SPARE DEMAND FOR RANDOM AND CLUSTERED FAULTS
Worked problem: pixel-driver repair on a microdisplay backplane

PROBLEM

A model microdisplay backplane carries spare pixel drivers. A faulty driver is disconnected and a spare takes over its pixel.

Data
• Backplane area: A = 1.25 cm².
• Mean density of repairable driver faults: D = 40 cm⁻².
• Required repair yield: Y = 0.95.

Repair rules
• One fault uses up one spare.
• Any spare can replace any faulty driver.
• Spares are free of faults, and each replacement succeeds.
• No other fault type is counted.

Fault models, both with mean L = D·A
• Random: the fault number N is Poisson distributed.
• Clustered: each backplane has its own fault density D·G. The factor G is gamma distributed with mean 1 and assumed shape a = 2. Given G, N is Poisson distributed with mean L·G.

Tasks
(a) Find how the spare number R must grow with L in each model, at fixed Y.
(b) Find R for the given backplane in each model.
(c) Find the yield if R is planned for random faults but the faults are clustered.
(d) Repeat (b) and (c) for four and sixteen times the area, at the same D, Y and a.

SOLUTION

1. Conventions

Faults and spares are counts, so N, R and L have no unit. The mean is

L = D·A = 40 cm⁻² × 1.25 cm² = 50 faults.

A backplane is repairable if N ≤ R. The repair yield is therefore P(N ≤ R). The spare demand R is the smallest integer that meets the target:

P(N ≤ R) ≥ Y > P(N ≤ R − 1).   (1)

Y is fixed with 0 < Y < 1. The relative safety margin is

M = (R − L)/L.

Φ is the standard normal distribution function, and z is its Y-quantile: Φ(z) = Y. F is the distribution function of G, and q is its Y-quantile: F(q) = Y. Subscripts P and G on R and M mark the Poisson and the gamma-mixed model.

2. Random faults: the square-root law

Aim: R = L + z√L + O(1) as L → ∞. The bounded remainder needs a rate of convergence to the normal law, which the Berry–Esseen theorem supplies.

Step 1. Split N into n independent Poisson counts, each with mean λ = L/n. Choose n > L, so λ < 1. Each count X has variance λ and third central moment λ.

Step 2. Find the third absolute central moment. For X ≥ 1 the difference X − λ is positive. For X = 0 it is −λ, with probability e^(−λ). Changing the sign of that one term gives

E|X − λ|³ = λ + 2λ³e^(−λ).

Step 3. For a sum of n independent, identically distributed terms with positive variance σ² and finite third absolute central moment β, the theorem bounds the distance to the normal law by Cβ/(σ³√n). C is a constant that does not depend on n or on the distribution. Here

β/(σ³√n) = [λ + 2λ³e^(−λ)]/(λ^(3/2)√n) = [1 + 2λ²e^(−λ)]/√L.

The distribution of N does not depend on n. Let n → ∞ at fixed L, so λ → 0:

|P(N ≤ r) − Φ((r − L)/√L)| ≤ C/√L for every real r.   (2)

Step 4. Put u = (R − L)/√L. Conditions (1) and (2) give

Φ(u) ≥ Y − C/√L,
Φ(u − 1/√L) < Y + C/√L.

For large enough L, both right-hand sides lie in a closed interval inside (0, 1). The inverse of Φ has a bounded slope there; call the bound K. Then

z − KC/√L ≤ u ≤ z + (KC + 1)/√L.

Step 5. Multiply by √L:

−KC ≤ R − L − z√L ≤ KC + 1.

Hence

R_P = L + z√L + O(1),   M_P = z/√L + O(1/L) → 0.   (3)

3. Clustered faults: the proportional law

Aim: R/L → q as L → ∞ at fixed shape a.

Step 1. The gamma density with mean 1 and shape a is

f(g) = a^a g^(a−1) e^(−ag)/Γ(a), g > 0.

Its variance is 1/a.

Step 2. Compare N/L with G. Given G, N has mean LG and variance LG. So

E[(N/L − G)²] = E[LG]/L² = 1/L.

Chebyshev's inequality gives, for any δ > 0,

P(|N/L − G| > δ) ≤ 1/(Lδ²).

Step 3. If N/L ≤ x, then either G ≤ x + δ or the two differ by more than δ. The same argument with the roles exchanged gives the lower bound:

F(x − δ) − 1/(Lδ²) ≤ P(N ≤ Lx) ≤ F(x + δ) + 1/(Lδ²).

Let L → ∞, then δ → 0. F is continuous, so

P(N ≤ Lx) → F(x).   (4)

Step 4. Take ε with 0 < ε < q. The density f is positive for g > 0, so F rises strictly there:

F(q − ε) < Y < F(q + ε).

By (4), for all large enough L, the spare number ⌊L(q + ε)⌋ meets the target and ⌊L(q − ε)⌋ misses it. Thus

L(q − ε) < R ≤ L(q + ε).

Since ε can be made as small as desired,

R_G/L → q,   M_G → q − 1.   (5)

Step 5. Sign of the limiting margin. F rises strictly, so q > 1 when Y > F(1). The margin then tends to a positive number. At Y = F(1) it tends to zero, and for Y < F(1) to a negative number.

Source of the difference: the variances add as

Var N = E[LG] + Var(LG) = L + L²/a.

The relative standard deviation is √(1/L + 1/a). The first term under the root averages out as L grows. The second stays, because one factor G acts on the whole backplane.

4. Formulas for shape a = 2

Step 1. The density is f(g) = 4g e^(−2g). Integration by parts gives

1 − F(y) = (1 + 2y)e^(−2y).   (6)

Step 2. Average the Poisson probability over G:

P(N = n) = ∫₀^∞ e^(−Lg) (Lg)ⁿ/n! · 4g e^(−2g) dg
= 4Lⁿ(n + 1)!/[n!(L + 2)^(n+2)].

With s = L/(L + 2), so that 1 − s = 2/(L + 2), this is

P(N = n) = (n + 1)(1 − s)²sⁿ.

Step 3. Sum the tail from n = k. Put n = k + j and use

Σ sʲ = 1/(1 − s),   Σ (j + 1)sʲ = 1/(1 − s)², both from j = 0 to ∞.

Then

P(N ≥ k) = s^k(1 − s)²[k/(1 − s) + 1/(1 − s)²]
= s^k[1 + k(1 − s)].   (7)

Step 4. Check against the limit law. Put k = Ly and let L → ∞. Then s^(Ly) → e^(−2y) and k(1 − s) → 2y. Equation (7) goes over into (6).

Step 5. Read k in (7) as a real variable. The logarithm of the tail has the slope

ln s + (1 − s)/[1 + k(1 − s)].

Because ln s ≤ −(1 − s), this slope is negative for k > 0. So P(N ≥ k) = 1 − Y has one positive root k*. Failure means N ≥ R + 1, hence

R_G = ⌈k*⌉ − 1.   (8)

5. Spares for random faults

Step 1. Solve Φ(z) = Y at Y = 0.95: z = 1.645.

Step 2. The two leading terms of (3) give

L + z√L = 50 + 1.645 × √50 = 61.63 spares.

Rounding up gives the candidate R_P = 62. The O(1) term is not fixed by (3), so the candidate needs a test against (1).

Step 3. Write the Poisson sum as an integral. Let

S(μ) = Σ e^(−μ)μⁿ/n!, n = 0 to R.

Differentiation cancels all terms but one:

dS/dμ = −e^(−μ)μ^R/R!.

S vanishes as μ → ∞. Integration from L to ∞ gives

P(N ≤ R) = ∫_L^∞ x^R e^(−x)/R! dx.   (9)

Step 4. Evaluate (9):

P(N ≤ 62) = 0.9576,
P(N ≤ 61) = 0.9443.

The first value meets the target and the second misses it. The candidate satisfies (1):

R_P = 62 spares, or R_P/A = 49.6 cm⁻².

The relative margin is M_P = 0.240.

6. Spares for clustered faults

Step 1. Solve (1 + 2q)e^(−2q) = 1 − Y: q = 2.372.

The limit law (5) suggests qL = 118.6 spares. It fixes the ratio R/L in the limit, so the finite backplane is calculated from (7) and (8).

Step 2. The root of (7) at L = 50 is k* = 120.46. By (8),

R_G = 120 spares, or R_G/A = 96 cm⁻².

Step 3. Test both sides of (1):

P(N ≤ 120) = 0.9509,
P(N ≤ 119) = 0.9493.

The first meets the target and the second misses it. The relative margin is M_G = 1.40.

Clustering at the assumed shape therefore costs

R_G − R_P = 58 additional spares

at the same mean fault number and the same yield target.

7. Wrong model, wrong yield

Install R_P = 62 spares, but let the faults be clustered. Equation (7) with k = R_P + 1 gives

P(N ≤ R_P) = 1 − s^(R_P+1)[1 + (R_P + 1)(1 − s)] = 0.711.

The target was 0.95. The mean fault number is right; the shortfall comes from the spread of G.

For growing L this yield has a limit. By (3), R_P/L → 1. For any ε with 0 < ε < 1, R_P finally lies between L(1 − ε) and L(1 + ε). Equation (4) and the continuity of F then give

P(N ≤ R_P) → F(1) = 1 − 3e^(−2) = 0.594.

This is also the threshold for the sign of the limiting margin in Section 3. The target Y = 0.95 lies above it, so the limiting margin q − 1 = 1.37 is positive.

8. Larger backplanes

D, Y and a stay fixed, and one factor G still acts on each whole backplane. The area and L grow together. Each R_P below is L + z√L rounded up and confirmed by (1) and (9). Each R_G comes from (7) and (8).

Original area, A = 1.25 cm²
• L = 50 faults
• random: R_P = 62 spares, M_P = 0.240
• clustered: R_G = 120 spares, M_G = 1.40
• yield of R_P spares under clustering: 0.711

Four times the area, 5 cm²
• L = 200 faults
• random: R_P = 224 spares, M_P = 0.120
• clustered: R_G = 476 spares, M_G = 1.38
• yield of R_P spares under clustering: 0.656

Sixteen times the area, 20 cm²
• L = 800 faults
• random: R_P = 847 spares, M_P = 0.0587
• clustered: R_G = 1899 spares, M_G = 1.37
• yield of R_P spares under clustering: 0.625

Reading the rows
• The leading random margin z/√L halves with each fourfold increase in area.
• The clustered margin tends to q − 1 = 1.37.
• The yield of the plan for random faults falls from row to row, towards F(1) = 0.594.

The random margin keeps falling as the backplane grows. Plotted against the area A are the leading random margin z/√L and the clustered margin k*/L − 1, both before rounding to whole spares, with D = 40 cm⁻², Y = 0.95 and a = 2 held fixed. The clustered margin levels off at its limit q − 1, so the extra area does not remove it.

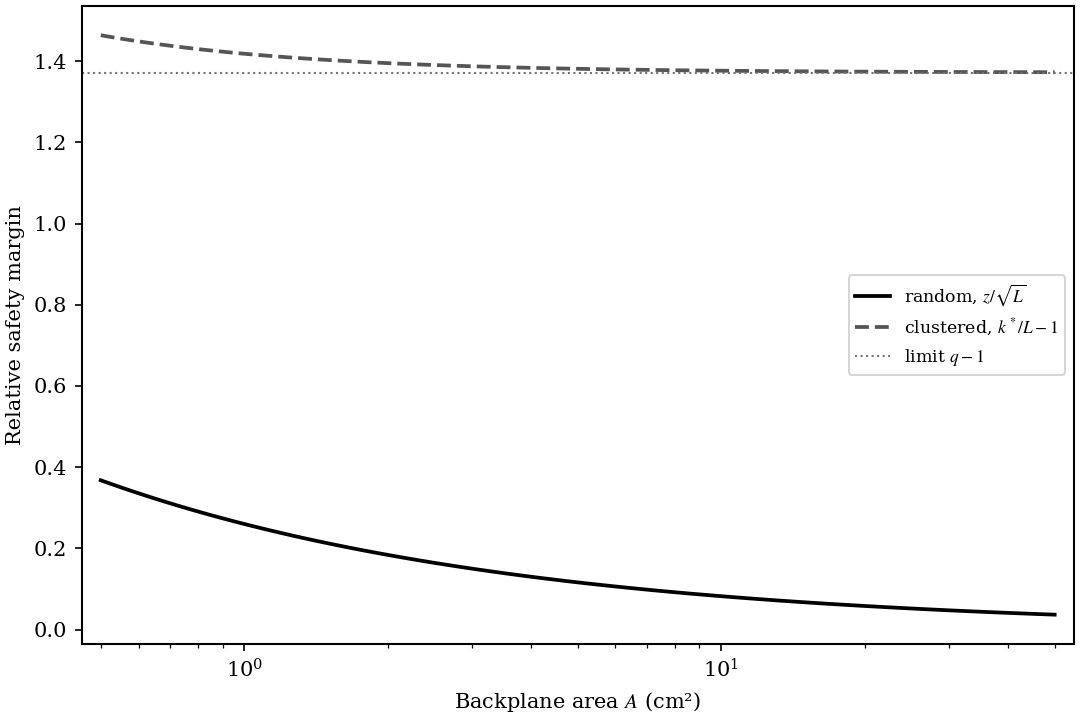

In terms of spares per area, (3) and (5) give

R_P/A → D = 40 cm⁻²,
R_G/A → qD = 94.9 cm⁻².

ANSWERS

(a) Random faults: R = L + z√L + O(1), so the relative margin vanishes. Clustered faults at fixed a: R/L → q, so the relative margin tends to q − 1, which is positive for Y > F(1).

(b) For L = 50 and Y = 0.95: 62 spares for random faults; 120 spares for clustered faults with the assumed a = 2.

(c) The 62 spares planned for random faults give a yield of 0.711 under clustering.

(d) At four times the area: 224 and 476 spares; the smaller number yields 0.656 under clustering. At sixteen times the area: 847 and 1899 spares; the smaller number yields 0.625 under clustering.